# The series resistance law for SiO evaporation

**The statement.** With surface equilibrium, dilute SiO and an SiO-free gas supply, oxygen leaves a silicon melt through two resistances in series. The gas resistance is proportional to pressure at fixed temperature and fixed thickness of the gas layer.

**Conventions.** A model melt lies under an ideal carrier gas that neither dissolves nor reacts. The state is steady. Surface and gas share one temperature $T$, the total pressure $P$ is uniform, and $R$ is the molar gas constant. Oxygen enters the gas as SiO and in no other form, and the SiO neither reacts nor condenses there.

The molar concentration of dissolved oxygen atoms is $C_m$ in the bulk melt and $C_s$ at the surface. In the gas, SiO has partial pressure $p$, concentration $c=p/RT$ and mole fraction $x=p/P$. The subscripts $s$ and $b$ mark the surface and the gas beyond the layer. The height $y$ and the molar flux $J$ count upward from the surface. The melt layer coefficient $k_m$ is defined by

$$J=k_m(C_m-C_s).\tag{1}$$

Both $C_m$ and $k_m$ are held fixed when the gas conditions change.

## 1. Beside "surface equilibrium": two concentrations at one surface

**Problem.** Relate $p_s$ to $C_s$ for the equilibrium $\mathrm{Si(l)+O(dissolved)\rightleftharpoons SiO(g)}$, and find $c_s/C_s$.

**Solution.** Take the silicon activity as 1 and the oxygen activity as $C_s/C^\circ$, which is Henry's law for a dilute solute. Take the chemical potentials in the liquid as independent of $P$. With standard values $C^\circ$ and $p^\circ$, the law of mass action reads $K_{\rm eq}(T)=(p_s/p^\circ)/(C_s/C^\circ)$. Hence

$$p_s=HC_s,\qquad H=\frac{K_{\rm eq}\,p^\circ}{C^\circ},\qquad K\equiv\frac{c_s}{C_s}=\frac{H}{RT}.\tag{2}$$

The unit of $H$ is Pa m³/mol, and the partition ratio $K$ is a pure number. Neither contains $P$. The concentration changes by the factor $K$ across the surface, so a gas concentration must be divided by $K$ before it is compared with a melt concentration.

## 2. Beside "dilute": what the linear gas law omits

**Problem.** SiO crosses a film of thickness $\delta$ in which the carrier gas is at rest. The binary diffusion coefficient $D$ is constant. Find the flux, and bound the error of its linear form.

**Solution.** With the carrier at rest, the total molar flux equals $J$. This flow carries SiO at the rate $xJ$, which adds to Fick's diffusive flux:

$$J=-\frac{PD}{RT}\frac{dx}{dy}+xJ.$$

Since $J$ is independent of $y$, separation of variables gives

$$J=\frac{PD}{RT\delta}\int_{x_b}^{x_s}\frac{dx}{1-x}=\frac{PD}{RT\delta}\ln\frac{1-x_b}{1-x_s}.$$

By the mean value theorem the integral equals $(x_s-x_b)/(1-\xi)$, with $x_b<\xi<x_s$ during evaporation. Dropping $\xi$ leaves the linear law

$$J=k_g\,\frac{p_s-p_b}{RT},\qquad k_g=\frac{D}{\delta}.\tag{3}$$

At given $x_s$ and $x_b$, this falls short of the logarithmic flux by the fraction $\xi$, which is less than $x_s$. "Dilute" therefore means $x_s\ll1$.

## 3. Beside "in series": eliminating the surface

**Problem.** Find $J$ and $C_s$ from (1), (2) and (3).

**Solution.** Each SiO molecule carries one oxygen atom, and a steady surface accumulates none, so the fluxes in (1) and (3) are equal. Write both equations as drops in melt concentration:

$$C_m-C_s=Jr_m,\qquad C_s-\frac{p_b}{H}=Jr_g,$$

$$r_m=\frac1{k_m},\qquad r_g=\frac{RT}{k_gH}=\frac1{Kk_g}.$$

Adding the drops removes $C_s$ and gives $J=(C_m-p_b/H)/(r_m+r_g)$. For $p_b=0$, which is assumed from here on, this is the series law

$$\boxed{J=\frac{C_m}{\dfrac1{k_m}+\dfrac{RT}{k_gH}}}\tag{4}$$

The surface concentration is then

$$C_s=fC_m,\qquad f=\frac{r_g}{r_m+r_g},$$

where $f$ is the gas share of the total resistance.

The larger resistance is found by comparing $k_m$ with $Kk_g$. A nonzero $p_b$ multiplies (4) by $1-p_b/(HC_m)$. Using (4) thus requires $p_b\ll HC_m$, a condition separate from diluteness.

## 4. Beside "proportional to pressure": resistance and flux

**Problem.** At fixed $T$ and $\delta$, find how $r_g$, $J$ and $x_s$ depend on $P$.

**Solution.** Treat the gas as a continuum governed by binary collisions. In the first Chapman–Enskog approximation, the product $\Lambda=DP$ for a given pair of gases is then a function of temperature alone. Thus $k_g=\Lambda/(P\delta)$, and

$$r_g=\frac{RT\delta}{H\Lambda}\,P,\qquad \frac{r_g}{r_m}=\frac{P}{P^*},\qquad P^*=\frac{H\Lambda}{k_mRT\delta}.\tag{5}$$

The two resistances are equal at the crossover pressure $P^*$. Substitution in (4) gives

$$J=\frac{k_mC_m}{1+P/P^*},\qquad \frac{\partial\ln J}{\partial\ln P}=-\frac{P}{P+P^*}=-f.\tag{6}$$

For $P\gg P^*$ the flux falls as $1/P$. For $P\ll P^*$ it approaches the ceiling $k_mC_m$, although $r_g$ is still proportional to $P$.

The surface mole fraction is

$$x_s=\frac{HfC_m}{P}=\frac{HC_m}{P+P^*}<\frac{HC_m}{P^*}.\tag{7}$$

Lowering the pressure also depletes the surface of oxygen, and this keeps $x_s$ bounded. The single condition $HC_m\ll P^*$ secures diluteness at every pressure of the model.

## 5. Beside "fixed thickness": what fixes it in a gap

**Problem.** A flat heat shield stands at height $h$ above the melt, between the radii $a_1$ and $a_2$. SiO-free gas enters at $a_1$ with molar flow $\dot n$ and moves outward. Assume a velocity that is uniform over the gap height, no radial diffusion, and one surface concentration over the whole annulus. For a layer thin compared with $h$, find the effective thickness $\delta=D/k_g$.

**Solution.** The volume flow is $Q=\dot nRT/P$, and the velocity at radius $a$ is $u=Q/(2\pi ah)$. Dilute SiO obeys $u\,\partial c/\partial a=D\,\partial^2c/\partial y^2$. Introduce the travel time $t=\pi(a^2-a_1^2)h/Q$, for which $dt/da=1/u$. Then

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2}.\tag{8}$$

The gas leaves at $t=\tau=Ah/Q$, where $A=\pi(a_2^2-a_1^2)$. Equal intervals of $t$ sweep equal areas, so an area average is an average over $t$.

For a thin layer, let the gas extend to $y\to\infty$. The solution with $c=c_s$ at the surface and $c=0$ at the inlet is

$$c=c_s\operatorname{erfc}\eta,\qquad \eta=\frac{y}{2\sqrt{Dt}}.$$

Its surface flux is $-D\,\partial c/\partial y=c_s\sqrt{D/(\pi t)}$, with the average $2c_s\sqrt{D/(\pi\tau)}$. Equating this average to $k_gc_s$ gives

$$\delta=\frac12\sqrt{\pi D\tau}=\frac12\sqrt{\frac{\pi\Lambda Ah}{\dot nRT}},\qquad r_g=\frac{P}{2H}\sqrt{\frac{\pi RTAh}{\Lambda\dot n}}.\tag{9}$$

Equations (4) to (7) now hold for the mean flux over the annulus.

At fixed molar flow, $D\propto1/P$ and $\tau\propto P$, so pressure cancels from $\delta$ and $r_g\propto P$. At fixed volume flow, $\tau$ is constant, so $\delta\propto P^{-1/2}$ and $r_g\propto P^{1/2}$. In this gap, "fixed thickness" means fixed molar flow and fixed geometry.

## 6. Beside "thin": when the layer feels the shield

**Problem.** Let the shield be impermeable, so that $\partial c/\partial y=0$ at $y=h$. Bound its effect on the flux of Problem 5.

**Solution.** Add mirror images of the half-space solution:

$$\frac{c}{c_s}=\sum_{n=0}^\infty(-1)^n\left[\operatorname{erfc}\frac{2nh+y}{2\sqrt{Dt}}+\operatorname{erfc}\frac{2(n+1)h-y}{2\sqrt{Dt}}\right].$$

Each bracket is symmetric about $y=h$ and has zero slope there. At $y=0$ the sum telescopes to 1. Differentiation gives the surface flux

$$c_s\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{n=1}^\infty(-1)^n e^{-n^2h^2/(Dt)}\right].$$

The series alternates with decreasing terms, and $t\le\tau$. The shield therefore lowers $k_g$ by a fraction less than

$$\varepsilon=2e^{-1/\mathrm{Fo}},\qquad \mathrm{Fo}=\frac{D\tau}{h^2}=\frac{\Lambda A}{\dot nRTh}.\tag{10}$$

The layer counts as thin when $\varepsilon\ll1$. At fixed molar flow the Fourier number Fo is independent of pressure. Since $\delta/h=\tfrac12\sqrt{\pi\,\mathrm{Fo}}$, narrowing the gap reduces $\delta$ as $h^{1/2}$ but raises $\delta/h$ as $h^{-1/2}$. The bound must therefore be checked again whenever $h$ is reduced.

## 7. Beside "one surface concentration": letting it vary

**Problem.** Keep the half-space of Problem 5, but impose (1) and (2) at each radius, with uniform $k_m$ and $C_m$. Find the mean flux $\bar J$ and compare it with (6).

**Solution.** The surface condition becomes

$$-\frac{\partial c}{\partial y}=\beta\,(KC_m-c),\qquad \beta=\frac{k_m}{KD}.$$

With $w=\beta\sqrt{Dt}$, take

$$c=KC_m\left[\operatorname{erfc}\eta-e^{\beta y+w^2}\operatorname{erfc}(\eta+w)\right].$$

Both terms solve (8) and vanish at the inlet for $y>0$. In $\partial c/\partial y$ the Gaussian terms cancel, because $\beta y+w^2-(\eta+w)^2=-\eta^2$. What remains at $y=0$ is $-\partial c/\partial y=\beta KC_m\,e^{w^2}\operatorname{erfc}w$, which meets the surface condition.

The local flux is thus $k_mC_m\,e^{w^2}\operatorname{erfc}w$. Let $z=\beta\sqrt{D\tau}$, so that $dt/\tau=2w\,dw/z^2$. An antiderivative of $2w\,e^{w^2}\operatorname{erfc}w$ is $e^{w^2}\operatorname{erfc}w+2w/\sqrt\pi$, and the average is

$$\bar J=k_mC_m\,\frac{e^{z^2}\operatorname{erfc}z-1+2z/\sqrt\pi}{z^2},\qquad z=\frac{2}{\sqrt\pi}\,\frac{P}{P^*}.\tag{11}$$

The expression for $z$ follows from $P/P^*=\beta\delta$ and (9).

As $z\to0$, $\bar J$ tends to $k_mC_m$. For large $z$ it approaches $k_mC_mP^*/P$. Both limits agree with (6). At $P=P^*$, where (6) gives half the ceiling, (11) gives 0.525 of it. The series law with an averaged $k_g$ thus lies below (11) at the crossover.

## 8. Beside "narrow gap": the law under the heat shield

**Problem.** A shield covers the annulus from $a_1=$ 120 mm to $a_2=$ 160 mm at a height $h=$ 20 mm. The temperature is 1700 K and the gas flow is 0.1 mol/s. The following are assumed parameters of a model melt and gas:

- $C_m=$ 1.5 mol/m³
- $k_m=$ 0.5 mm/s
- $H=$ 200 Pa m³/mol
- $D=$ 3 cm²/s at 100 kPa

Check that the layer is thin and dilute, and tabulate the flux against pressure. Starting from 10 kPa, find the effects of doubling the pressure and of halving the gap. Compare the pressure effect with that for a stagnant film of assumed thickness 50 mm.

**Solution.** All results are those of the model. The area is $A=$ 0.0352 m², the partition ratio is $K=$ 0.0141, and $\Lambda=$ 30 Pa m²/s. Equation (9) gives $\delta=$ 3.43 mm, which is 0.17 of the gap height. From (5), $P^*=$ 248 kPa.

Equation (10) gives $\mathrm{Fo}=$ 0.0373 and $\varepsilon=$ 4.7 × 10⁻¹², so the layer is thin. By (7), $x_s$ stays below $HC_m/P^*$. This ratio is about 0.00121, so the SiO is dilute.

The melt resistance is $r_m=$ 2000 s/m, and the flux ceiling is 7.50 × 10⁻⁴ mol/(m² s). In the table, $J$ comes from (4) and $\bar J$ from (11).

| $P$ (kPa) | $r_g$ (s/m) | $f$ (%) | $J$ (mol m⁻² s⁻¹) | $\bar J/J$ |
|---|---|---|---|---|
| 2 | 16.1 | 0.800 | 7.44 × 10⁻⁴ | 1.001 |
| 10 | 80.7 | 3.88 | 7.21 × 10⁻⁴ | 1.006 |
| 50 | 403 | 16.8 | 6.24 × 10⁻⁴ | 1.023 |
| 100 | 807 | 28.7 | 5.34 × 10⁻⁴ | 1.037 |

The melt has the larger resistance at every tabulated pressure.

Doubling the pressure from 10 kPa at fixed molar flow doubles $r_g$. By (6) the flux falls by the fraction $P/(2P+P^*)$, with $P$ the starting pressure, which is 3.7 %. The thick stagnant film has $P^*=$ 17.0 kPa, and the same doubling lowers its flux by 27 %.

Halving the gap divides $\delta$ and $r_g$ by $\sqrt2$. The layer remains thin, with $\varepsilon=$ 3.1 × 10⁻⁶, and the flux at 10 kPa rises by 1.1 %. Removing the gas resistance altogether would raise it by the fraction $P/P^*$, which is 4.0 %.

At 10 kPa the thin gas layer under the shield therefore leaves 96 % of the resistance in the melt. At fixed molar flow the gas resistance is proportional to pressure, while for $P\ll P^*$ the flux stays close to the melt-side ceiling $k_mC_m$.

The flux stays near its ceiling up to much higher pressures under the shield than with the thick film: the series law reaches half the ceiling at $P^*=$ 248 kPa in the first case and at 17.0 kPa in the second. The figure shows $J/(k_mC_m)$ against $P$ at 1700 K, for the 20 mm gap with a fixed flow of 0.1 mol/s and for the 50 mm stagnant film. The mean flux (11), which lets the surface concentration vary, lies only slightly above the series law for the thin layer.

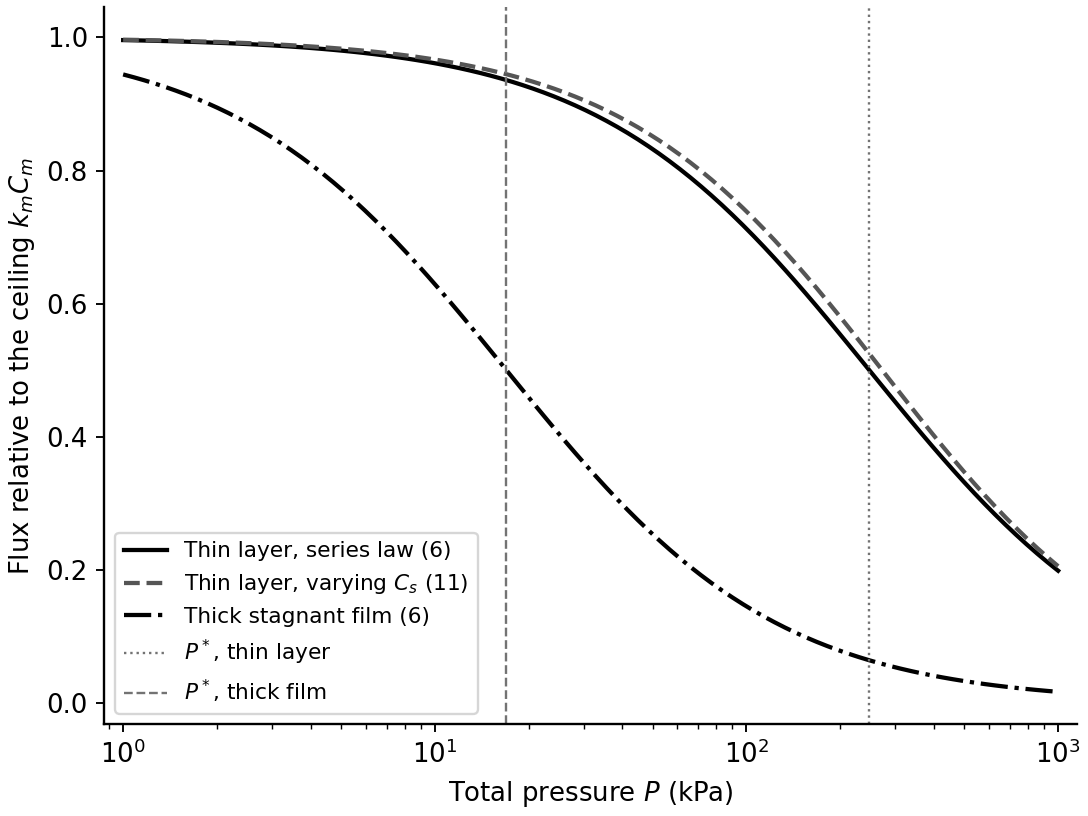

